# How to read a stability map for a time step

A computer follows a vibration frame by frame. Here the vibration is that of an electron orbital in Car–Parrinello dynamics, where orbitals are given an artificial inertia. Its displacement in frame $k$ is $c_k$, its angular frequency $\omega$, the time step $\Delta t$. With $s=\omega\Delta t$, the Verlet rule gives the next frame:

$$c_{k+1}-2c_k+c_{k-1}=-s^2c_k$$

The map shows what this rule does to an ideal harmonic vibration whose first two frames both equal $c_0$.

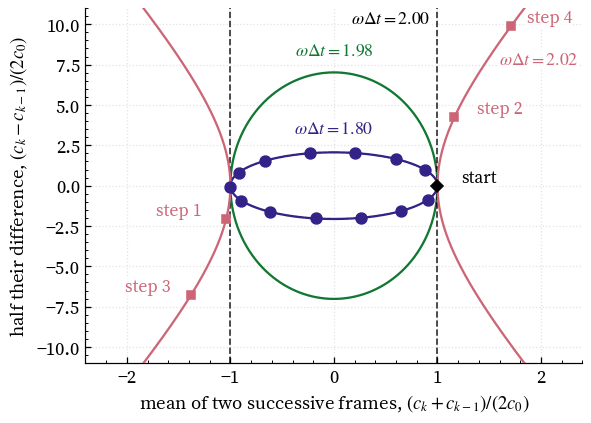

**1. Decode a point.** Each point holds two frames, in units of $c_0$. Adding its coordinates, $x+y$, gives the newer frame; subtracting, $x-y$, gives the older one. At step 4 you read about $1.7+9.9=11.6$ and $1.7-9.9=-8.2$. Now add the coordinates of step 3: its newer frame must be step 4's older one.

**2. Follow the hops.** The numbered squares switch sides at every step. The curves are therefore rails on which the points must land, not paths travelled smoothly.

**3. Find what makes the rails.** Written in $x$ and $y$, the rule keeps one combination fixed:

$$x^2+\left(\frac{4}{s^2}-1\right)y^2=1$$

For $s<2$ the bracket is positive. Two positive terms that add up to 1 can't grow without limit, so the rail closes. That is why the vibration is stable.

Test this on the green curve. Its bracket is $4/1.98^2-1\approx0.020$, so its top should lie at $y=1/\sqrt{0.020}$. Compare that with the axis. The curve looks round only because the two axes have different scales. A stable step can still magnify a disturbance considerably.

**4. Watch the rail open.** At $s=2$ the bracket is zero. Nothing limits $y$, and the ellipse has become the two dashed lines. Beyond 2 the bracket is negative: $x^2$ and $y^2$ can grow together while their weighted difference stays 1. The salmon points run away while obeying a conservation law as strictly as the blue ones do. Conservation alone doesn't give stability; the conserved quantity must also have closed curves.

**5. Ask why the limit is 2.** Suppose the vibration stayed bounded, and look at its largest frame, of size $A$. Neither neighbour can be larger than $A$. The left side of the Verlet rule is then largest when both neighbours sit at the opposite extreme, and its size is $A+2A+A=4A$. The rule demands $s^2A$. Once $s^2$ exceeds 4, no pattern of constant size can supply that much change from frame to frame; only a growing zigzag can.

The real oscillator has no such limit. The runaway belongs to the time step, and the cure is to shorten it until $\Delta t<2/\omega$ for the fastest vibration present.